Tunnelling times and the hidden droplet–strip barrier: an inverse problem

Setting

Ising model H = −J Σ sᵢsⱼ (nearest neighbours) on a periodic L × L square lattice of unit spacing, below Tc. Notation: V = L², β = 1/T (Boltzmann constant 1), K = βJ, M = Σ sᵢ. The canonical distribution P(M) peaks at M = ±m₀V. Multimagnetical sampling multiplies the Boltzmann weight by 1/P(M), which flattens the histogram of M. Time is counted in single-spin-flip attempts.

Data

The values are made for the exercise. B = ln[P(m₀V)/P(0)], and τ is the mean multimagnetical tunnelling time from one peak to the other.

L = 60:  B = 17.55,  τ = 4.4 × 10⁸
L = 80:  B = 23.49,  τ = 3.5 × 10⁹
L = 100:  B = 29.75,  τ = 1.8 × 10¹⁰
L = 120:  B = 35.94,  τ = 9.1 × 10¹⁰
L = 140:  B = 41.91,  τ = 3.7 × 10¹¹

All errors are independent, with standard deviations δB = 0.10 and δτ/τ = 0.05.

Wanted: the interface tension σ, the temperature, and the fraction b of the canonical barrier that survives the reweighting.

Model

Premises: interfaces are sharp, with isotropic tension σ; the two phases keep magnetisation ±m₀ per spin; a barrier ΔF multiplies the tunnelling time by exp(βΔF); prefactors other than the V² found below do not depend on L.

At M = 0 the phases form strips with two interfaces of length L. Canonical tunnelling therefore costs a factor exp(2βσL), and

B = aL + c₁,  a = 2βσ.

An ideal flat-histogram walk crosses N = m₀V steps between the peaks, hopping with probability p each way. The mean time tₙ from step n to step N obeys

p(tₙ₊₁ − 2tₙ + tₙ₋₁) = −1,

with t₋₁ = t₀ (reflection) and zero time at n = N. The solution is tₙ = [N(N+1) − n(n+1)]/(2p), so t₀ ∝ V² for large N. A residual barrier b·2σL then gives

y ≡ ln(τ/V²) = gL + c₂,  g = ba.

Fit and errors

Let ⟨L⟩ be the mean size, S = Σ(Lₖ − ⟨L⟩)² and wₖ = (Lₖ − ⟨L⟩)/S. The least-squares slopes are

a = Σ wₖBₖ,  g = Σ wₖyₖ.

Independent variances add, Σ wₖ² = 1/S, and δy = δτ/τ to first order. Hence δa = δB/√S and δg = δy/√S:

a = 0.3059 ± 0.0016,  χ² = 3.0,
g = 0.0416 ± 0.0008,  χ² = 2.6,

with three degrees of freedom each. The ideal walk requires g = 0, which lies 53 standard errors away.

Temperature. The tension is βσ = a/2 = 0.1529 ± 0.0008. Identify it with Onsager's tension along a lattice axis,

βσ = 2βJ + ln tanh(βJ),

which vanishes at Kc = ½ ln(1 + √2). With z = exp(2βJ) and q = exp(a/2) this reads q = z(z − 1)/(z + 1), so

K = ½ ln{[1 + q + √((1 + q)² + 4q)]/2}.

Since da/dK = 4[1 + 1/sinh(2βJ)], the error is δK = δa/(da/dK). Also T/Tc = Kc/K and δT/T = δK/K:

K = 0.4800 ± 0.0002,  T/Tc = 0.9182 ± 0.0004.

Residual fraction. The two slopes are independent, so b = g/a has

δb = √(δg² + b²δa²)/a,
b = 0.1361 ± 0.0027.

The times contribute 93 % of the variance of b.

Prefactor. If τ carries V^(2+ε) instead of V², each yₖ gains 2ε ln Lₖ and the fitted b shifts by (2ε/a) Σ wₖ ln Lₖ. An assumed ε = 0.1 gives 0.0069, or 2.6 times δb. The quoted error is thus conditional on the V² premise.

Geometry of the barrier

The minority phase covers the area fraction x = [1 − |M|/(m₀V)]/2. Its free energy is σ times its boundary length.

• Circular droplet: length L√(4πx).
• Strip: two interfaces, each of length L.

The two exchange stability at x = 1/π.

To become a strip, a droplet must touch its periodic image, so its boundary passes through two points L apart. At fixed area the shortest such boundary is a lens: two circular arcs of half-angle θ and radius R = L/(2 sin θ). Its area is 2R²(θ − sin θ cos θ) and its length is 4Rθ, so

x = (θ − sin θ cos θ)/(2 sin²θ),  length = 2θL/sin θ.

Differentiating both gives d(θ/sin θ)/dx = sin θ.

The weight depends on M alone. It cancels the cost of the cheapest shape at each x and leaves the differences between shapes at that x. In units of 2σL the remaining barrier is

f(x) = θ/sin θ − min(√(πx), 1).

For x < 1/π, f′ = sin θ − ½√(π/x) < 1 − π/2 < 0. For x > 1/π, f′ = sin θ > 0. The lowest passage is therefore at x = 1/π, where

θ₀ = 0.860 rad,  b₀ = θ₀/sin θ₀ − 1 = 0.135.

The remaining barrier f(x) has its minimum in a kink at x = 1/π, where the costs of droplet and strip cross. It is plotted with the free energies of the three shapes, all in units of 2σL, and equals the gap between the lens and the cheaper of the other two. The level b = 0.136 fitted to the tunnelling times meets f at the bottom of the kink.

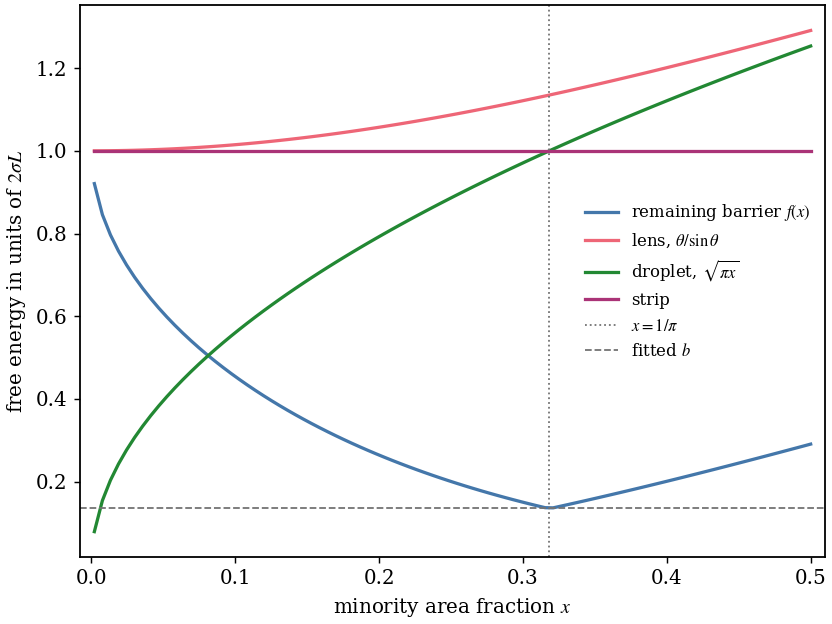

Comparison

The fitted b differs from b₀ by 0.5 standard errors. Conversely, solving θ/sin θ = 1 + b infers the saddle from the data, with δθ = δb sin²θ/(sin θ − θ cos θ) and δx = δb/sin θ:

θ = 0.864 ± 0.008 rad,  x = 0.320 ± 0.004,

consistent with 1/π = 0.318.

Within the premises, flattening the histogram leaves a hidden barrier 2b₀σL, with b₀ = 0.135, and τ ∝ V² exp(2b₀βσL). The canonical exponent is reduced by the factor 1/b₀ = 7.4, and the growth remains exponential in L.